# How hydrogen-passivated SiGe islands coarsen when one condition changes

**Question.** A population of coherent SiGe islands is annealed without deposition. Hydrogen at the island perimeters makes attachment the slow step. I change one condition at a time and ask which way the island size and density move, and by how much:

- **A.** The anneal lasts eight times as long.
- **B.** Denser hydrogen halves the attachment coefficient.
- **C.** The surface holds twice the island volume per area.
- **D.** Adatoms diffuse twice as fast between the islands.
- **E.** The hydrogen is removed, and attachment becomes fast.

## The law I work from

**Premises.** Every island is a cone of base radius $R$ and fixed slope $\sigma$, with volume $V=\kappa R^3$ and $\kappa=\pi\sigma/3$. Composition and wetting-layer thickness are fixed, and islands stay coherent. They interact through a common mean adatom concentration $\bar c$, not through their strain fields. The total island volume per area, $\phi$, is conserved. Hydrogen enters through the attachment coefficient $k$ alone.

**Driving force.** I leave out edge energies and write the island energy as $E=gR^2+wV$. Here $g>0$ collects the surface-energy excess. The elastic energy of a self-similar island scales with its volume, so it belongs in the constant $w$. With atomic volume $\Omega$, the chemical potential per atom is

$$\mu=\Omega\frac{dE}{dV}=\Omega w+\frac{2g\Omega}{3\kappa R}.$$

Strain relief thus shifts all islands equally, and the differences between them come from the $1/R$ term. I use the linearised adatom concentration in equilibrium with an island,

$$c_{\rm eq}(R)=c_0\left(1+\frac{\ell}{R}\right),\qquad \ell=\frac{2g\Omega}{3\kappa k_BT},$$

and define the critical radius $R_c$ by $\bar c=c_0(1+\ell/R_c)$. Islands larger than $R_c$ grow and smaller ones shrink.

**Two resistances in series.** Let $c_a$ be the concentration beside the perimeter. Attachment carries $2\pi Rk(c_a-c_{\rm eq})$ atoms per time. Steady diffusion from a distance $\lambda$, where the concentration equals $\bar c$, carries $2\pi D(\bar c-c_a)/\Lambda$, with $\Lambda=\ln(\lambda/R)$. Equating the two gives

$$J=\frac{2\pi Rk\,(\bar c-c_{\rm eq})}{1+s},\qquad s=\frac{kR\Lambda}{D}.$$

Small $s$ means attachment control; large $s$ means diffusion control. I hold $\Lambda$ constant, which sets logarithmic corrections aside.

Since $3\kappa R^2\,dR/dt=\Omega J$, both limits have the form

$$\frac{dR}{dt}=\frac{A_m}{R^{m-1}}\left(\frac{R}{R_c}-1\right),$$

with

$$A_3=\frac{2\pi\Omega kc_0\ell}{3\kappa}\ \text{(attachment)},\qquad A_4=\frac{2\pi\Omega Dc_0\ell}{3\kappa\Lambda}\ \text{(diffusion)}.$$

**Self-similar growth.** I set $z=R/R_c$ and $R_c^{m-1}dR_c/dt=bA_m$, with constant $b$. Then

$$u(z)=\frac{dz}{d\ln R_c}=\frac{z-1}{b\,z^{m-1}}-z.$$

Let $G(z)$ be the fraction of islands larger than $z$. Volume conservation makes the density fall as $R_c^{-3}$. No islands are born and their order in size is kept, so the number larger than any island I follow stays constant. This gives $G'=3G/u$.

The value of $b$ follows from the upper end of the distribution. The function $(z-1)/z^m$ has its maximum at $z_0=m/(m-1)$, where it equals $(m-1)^{m-1}/m^m$.

- If $b$ exceeds this maximum, $u$ is negative everywhere and tends to $-z$. Then $G$ falls as $z^{-3}$ and the total volume diverges.
- If $b$ is below it, the finite-volume distribution ends at a simple root of $u$, where $G$ vanishes as a finite power.
- If $b$ equals it, $u$ has a double root, and $G$ vanishes there with all its derivatives.

I take the third case, the Lifshitz–Slyozov–Wagner solution, whose condition is this smooth upper end. Integrating $R_c^{m-1}dR_c/dt=bA_m$ gives

$$R_c^3=R_0^3+\left(\tfrac23\right)^2A_3t\quad\text{(attachment)},$$

$$R_c^4=R_0^4+\left(\tfrac34\right)^3A_4t\quad\text{(diffusion)}.$$

At late times the size therefore grows as $t^{1/3}$ and the density falls as $t^{-1}$ under attachment control. Under diffusion control the powers are $t^{1/4}$ and $t^{-3/4}$.

**From radius to density.** For attachment control the distribution is

$$G(z)=\left(1+\tfrac z3\right)^{-4/3}\left(1-\tfrac{2z}3\right)^{-5/3}\exp\left(-\frac{2z}{3-2z}\right),\qquad 0\le z<\tfrac32 .$$

Its mean is $\langle z\rangle=1$, so $R_c$ is also the mean radius. Its third moment is $\langle z^3\rangle=$ 1.130, and the density is

$$N=\frac{\phi}{\kappa\langle z^3\rangle R_c^3}.$$

## Prediction by reasoning

**A. Longer anneal.** Islands become larger and fewer. The time-dependent part of $R_c^3$ grows eightfold while $R_0^3$ stays put. The size ratio must lie between 1 and 2, and the density ratio between 1/8 and 1. The memory of the starting size keeps both short of the late-time limits.

**B. Slower attachment.** Here $k$ and $t$ enter as the product $kt$, so halving $k$ acts like halving the anneal time. Islands end up smaller and more numerous. The size ratio lies between $2^{-1/3}$ and 1, and the density ratio between 1 and 2.

**C. More island volume.** It is tempting to expect larger islands. But $\phi$ does not appear in the growth law. With the same starting size distribution, the radius is unchanged and the density doubles.

**D. Faster adatoms.** Diffusion is the small resistance in the series. The attachment law contains no $D$, so in that limit neither size nor density responds. At finite $s$, an island's exchange rate at fixed $R$ and $\bar c$ changes by the factor $(1+s)/(1+s/2)$, a rise of less than the fraction $s/2$.

**E. Hydrogen removed.** Islands coarsen faster, but I cannot put the new $k$ into the old law. Once the attachment resistance has gone, diffusion sets the rate. The size goes up while the late-time exponent goes down, from 1/3 to 1/4. These two signs do not conflict: one concerns the size reached, the other its relative increase with further annealing.

## Prediction by calculation

**Baseline.** I use a model system at 750 K, annealed for 3600 s. The initial critical radius is 30 nm and the island volume per area is 0.2 nm³/nm². Each run starts in the self-similar distribution of its own limit, with this critical radius.

The assumed parameters are:

| Parameter | Assumed value |
|---|---:|
| Slope $\sigma$ | 0.2 |
| Surface-energy coefficient $g$ | 1 eV/nm² |
| Atomic volume $\Omega$ | 0.02 nm³ |
| Adatom concentration $c_0$ | 0.1 nm⁻² |
| Attachment coefficient $k$, with hydrogen | 6000 nm/s |
| Attachment coefficient $k$, without hydrogen | 6 × 10⁷ nm/s |
| Adatom diffusivity $D$ | 5 × 10⁷ nm²/s |
| Logarithm $\Lambda$ | 1.5 |

All results below belong to this model. They give $\ell=$ 0.985 nm, so $\ell/R_0=$ 0.0328. The attachment rate constant is $A_3=$ 118 nm³/s.

After the baseline anneal, $R_c=$ 60.0 nm and $N=$ 3.91 × 10⁸ cm⁻². At this radius $s=$ 0.0108, which places the islands on the attachment side. Even for the largest island in run A, at $z=3/2$, I get $s=$ 0.0312.

**A.** I multiply the time term by eight:

$$R_c^3=R_0^3+8\left(\tfrac23\right)^2A_3t.$$

The radius becomes 115 nm, a factor of 1.92. The density changes by the factor 0.140. Both lie inside the predicted ranges.

**B.** I halve $A_3$. The radius becomes 49.5 nm, a factor of 0.825, and the density changes by the factor 1.78.

**C.** The radius stays at 60.0 nm. The density becomes 7.82 × 10⁸ cm⁻².

**D.** The limiting law leaves $R_c$ and $N$ unchanged. At the baseline radius, the finite-$s$ formula raises an island's exchange rate by 0.537 percent at fixed $\bar c$.

**E.** Without hydrogen, $k$ rises by the factor 10000. At $R_0$ this gives $s=$ 54, now on the diffusion side. At that radius and fixed $\bar c$, the exchange rate rises by the factor 183, far less than $k$ does.

I now take the diffusion limit for the whole population. With $A_4=$ 6.57 × 10⁵ nm⁴/s,

$$R_c=\left[R_0^4+\left(\tfrac34\right)^3A_4t\right]^{1/4}$$

gives 178 nm, or 2.96 times the baseline. Had I kept the attachment law with the larger $k$, I would have obtained 1240 nm, a prediction that ignores the diffusion resistance.

The density needs one extra step, because the size distribution has changed. Volume conservation in the diffusion limit requires $\langle1/z\rangle=1$. Since $x^{-1/3}$ is convex, Jensen's inequality with $x=z^3$ gives $\langle z^3\rangle\ge1$. Hence

$$N\le\frac{\phi}{\kappa R_c^3},$$

which is 1.70 × 10⁷ cm⁻², or 0.0435 of the baseline density. Removing hydrogen therefore leaves fewer islands.

To check the second sign, I differentiate the growth laws:

$$\frac{d\ln R_c}{d\ln t}=\frac1m\left(1-\frac{R_0^m}{R_c^m}\right).$$

At the end of the anneal this is 0.292 with hydrogen and 0.250 without it. The bare surface carries the larger islands, yet their size has the smaller logarithmic slope.

The critical radius $R_c$ is plotted against the anneal time on logarithmic axes, with the temperature fixed at 750 K and the initial radius at 30 nm. The curve without hydrogen lies highest, yet at the baseline anneal it rises less steeply than the baseline curve with hydrogen. Halving $k$ delays the growth, so that each radius is reached after twice the time.

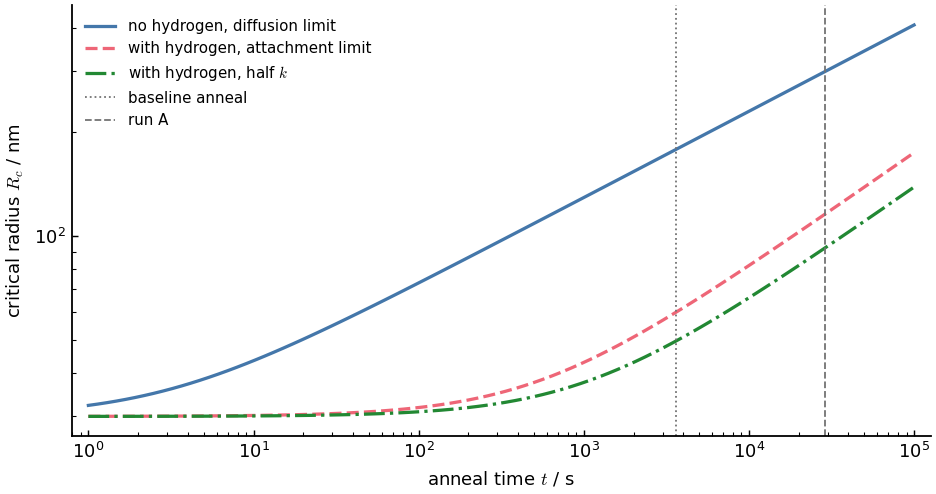

## The responses side by side

| Change | Critical radius / nm | Radius relative to baseline | Density relative to baseline |
|---|---:|---:|---:|
| Baseline | 60.0 | 1 | 1 |
| A. Eight times the anneal | 115 | 1.92 | 0.140 |
| B. Half the attachment coefficient | 49.5 | 0.825 | 1.78 |
| C. Twice the island volume | 60.0 | 1 | 2 |
| D. Twice the diffusivity, attachment limit | 60.0 | 1 | 1 |
| E. No hydrogen, diffusion limit | 178 | 2.96 | at most 0.0435 |

Changes A and B move the population along the same cubic law. Change C alters how many islands follow that law, and D acts on a resistance absent from it. Change E replaces the law itself, so its effect requires a new rate constant as well as a new exponent.